Comments on the neighbour-anisotropy formula

σ_iso = Δχ (1 − 3 cos²θ)/(12πR³), with Δχ = χ∥ − χ⊥

1. At the symbols.
SI units are used. The shielding tensor σ is defined by B_loc = (1 − σ)B₀, where B₀ is the applied uniform field and B_loc the field at the nucleus. Positive shielding therefore means a reduced field. The vector R = Rn runs from the centre of the neighbouring group to the nucleus, and n is a unit vector. The unit vector u lies along the symmetry axis of the group, and cos θ = n·u. The susceptibility χ is counted per group, in m³, through m = χB₀/μ₀, where m is the induced magnetic moment. Here σ denotes the contribution of this one group. Contributions of other currents add to it, because magnetic fields add.

2. At "group": what is assumed.
The molecule is closed-shell and rigid. The field B₀ induces in the group a steady current density j(r), linear in B₀, with r measured from the group's centre. This current closes within the group: ∇·j = 0, and j vanishes outside a bounded region. The nucleus lies outside that region. The group responds to B₀ alone, so the fields induced by other groups do not enter its moment.

3. At "distant": why a dipole remains.
The vector potential at the nucleus is

A(R) = (μ₀/4π) ∫ j(r)/|R − r| dV.

For r < R the denominator expands as

1/|R − r| = 1/R + n·r/R² + [3(n·r)² − r²]/(2R³) + …

The first term gives nothing. Since ∇·(r_i j) = j_i + r_i ∇·j = j_i, the integral of j_i is a surface integral taken where j = 0, and it vanishes.

For the second term, ∇·(r_i r_k j) = r_k j_i + r_i j_k. Integrating this and contracting with R_i gives

∫ [(R·r)j + (R·j)r] dV = 0.

Half of this zero may be subtracted from ∫ (R·r)j dV:

∫ (R·r)j dV = ½ ∫ [(R·r)j − (R·j)r] dV = ½ ∫ (r × j) × R dV = m × R,

with m = ½ ∫ r × j dV. "Distant" means that this leading nonzero term is kept and the later ones are dropped:

A = (μ₀/4π) m × R/R³.

4. At "R": measured from where?
Moving the origin by a changes m by −½ a × ∫ j dV, which is zero. The moment is thus independent of the origin, but R and θ are not. A group with an inversion centre settles the choice. Inversion leaves the axial vector B₀ unchanged and reverses the polar vector j, so j(−r) = −j(r) about that centre. The third term of the expansion multiplies this odd current by an even function of r, and its integral vanishes. With R measured from the inversion centre, the first term that can survive after the dipole term in A is of order 1/R⁴.

5. At the factor 3 in 3 cos²θ.
The induced field is the curl of A. For constant m,

∇ × (m × R/R³) = m ∇·(R/R³) − (m·∇)(R/R³).

Away from the group ∇·(R/R³) = 0. The second term follows from the product rule:

(m·∇)(R/R³) = m/R³ − 3(m·R)R/R⁵.

Hence

B_ind = (μ₀/4πR³) [3n(n·m) − m].

6. At χ∥ and χ⊥: why two numbers suffice.
The energy quadratic in the field is W = −B₀·χ·B₀/(2μ₀). An antisymmetric part of χ would drop out of this expression, so χ is taken symmetric, and m = −∂W/∂B₀ = χB₀/μ₀. For an axial group χ is unchanged by every rotation about u. A symmetric tensor with this property has u as one principal axis and equal principal values across it:

χ = χ⊥ 1 + Δχ uuᵀ.

7. At σ: the tensor before averaging.
Inserting m into B_ind cancels μ₀. Comparison with B_ind = −σB₀ gives

σ = −(1/4πR³) (3nnᵀ − 1)χ.

The minus sign comes from the definition of shielding.

8. At "iso": why one third of the trace.
The resonance frequency is proportional to |B_loc|. Let b be the unit vector along B₀. To first order in σ,

|B_loc| = B₀ |b − σb| = B₀ (1 − b·σ·b).

An antisymmetric part of σ does not contribute to b·σ·b. Assume that the molecule tumbles through all orientations with equal probability, fast enough for the frequency to be averaged. Seen from the molecule, b then covers the unit sphere uniformly. Reversing one axis shows that ⟨b_i b_k⟩ = 0 for i ≠ k. The three averages ⟨b_i²⟩ are equal and sum to 1, so each is 1/3. Therefore

σ_iso = ⟨b·σ·b⟩ = (1/3) tr σ.

The angle θ is not averaged here, because n and u are both fixed in the rigid molecule.

9. At the final step: taking the trace.
Since tr(nnᵀχ) = n·χ·n,

σ_iso = −(1/12πR³) [3 n·χ·n − tr χ].

The axial form of χ gives

n·χ·n = χ⊥ + Δχ cos²θ,
tr χ = 3χ⊥ + Δχ.

In the bracket 3χ⊥ cancels, leaving Δχ(3 cos²θ − 1). Absorbing the minus sign gives

σ_iso = Δχ (1 − 3 cos²θ)/(12πR³).

10. At "an isotropic neighbour gives no shift".
For Δχ = 0 the isotropic shielding vanishes at every θ. The tensor itself does not vanish if χ⊥ ≠ 0: it becomes −χ⊥(3nnᵀ − 1)/(4πR³), which is traceless. The neighbour still produces a field at each fixed orientation, and tumbling averages its first-order effect to zero.

11. At "the same for all nuclei".
Neither the magnetic moment nor the charge of the observed nucleus appears in σ_iso. At the same R and θ, beside the same group, every nucleus therefore receives the same contribution in ppm. The shift in hertz is this fraction times the nucleus's own resonance frequency, so it scales with the magnitude of the gyromagnetic ratio.

12. At 12π: the Gaussian form.
In Gaussian units m = χ′B₀ and the dipole field has no factor μ₀/4π. The same steps give Δχ′(1 − 3 cos²θ)/(3R³). The two forms agree through χ = 4πχ′, once both are expressed in the same unit of volume.

13. At the sign: the acetylene proton.
In H–C≡C–H the proton lies on the triple-bond axis, so n = ±u and cos²θ = 1. The formula reduces to

σ_iso = −Δχ/(6πR³).

A negative Δχ shields this proton. At the same distance beside the bond, where cos θ = 0, the contribution would have the opposite sign and half the size.

For the illustration, the triple bond is modelled as a point dipole at its midpoint. The assumed parameters are χ∥ = -5 × 10⁻³⁴ m³, χ⊥ = -4 × 10⁻³⁴ m³ and R = 0.17 nm. They give Δχ = −1.00 × 10⁻³⁴ m³.

With B₀ along the axis, the tensor of comment 7 gives

σ∥ = −χ∥/(2πR³) = 16.2 ppm.

With B₀ across the axis it gives

σ⊥ = χ⊥/(4πR³) = −6.48 ppm.

The two have opposite signs, and the transverse value counts twice in the average:

σ_iso = (σ∥ + 2σ⊥)/3 = 1.08 ppm.

The short formula −Δχ/(6πR³) gives the same value. In an applied field of 10 T, the orientation-averaged induced field along B₀ is −σ_iso B₀ = −1.08 × 10⁻⁵ T. In this model the anisotropy of the triple bond thus shields the proton and lowers its resonance frequency by 1.08 ppm.

Shielding near the bond axis turns into deshielding beside the bond, with the change of sign at θ = 54.7°. The curve gives σ_iso against θ for a nucleus at the fixed distance R = 0.17 nm from the same point dipole, with Δχ = −1.00 × 10⁻³⁴ m³.

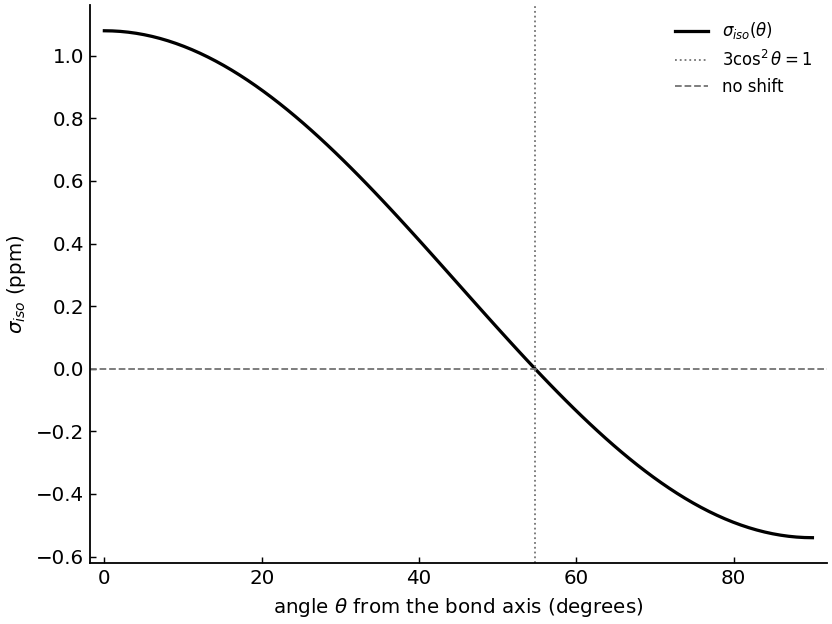

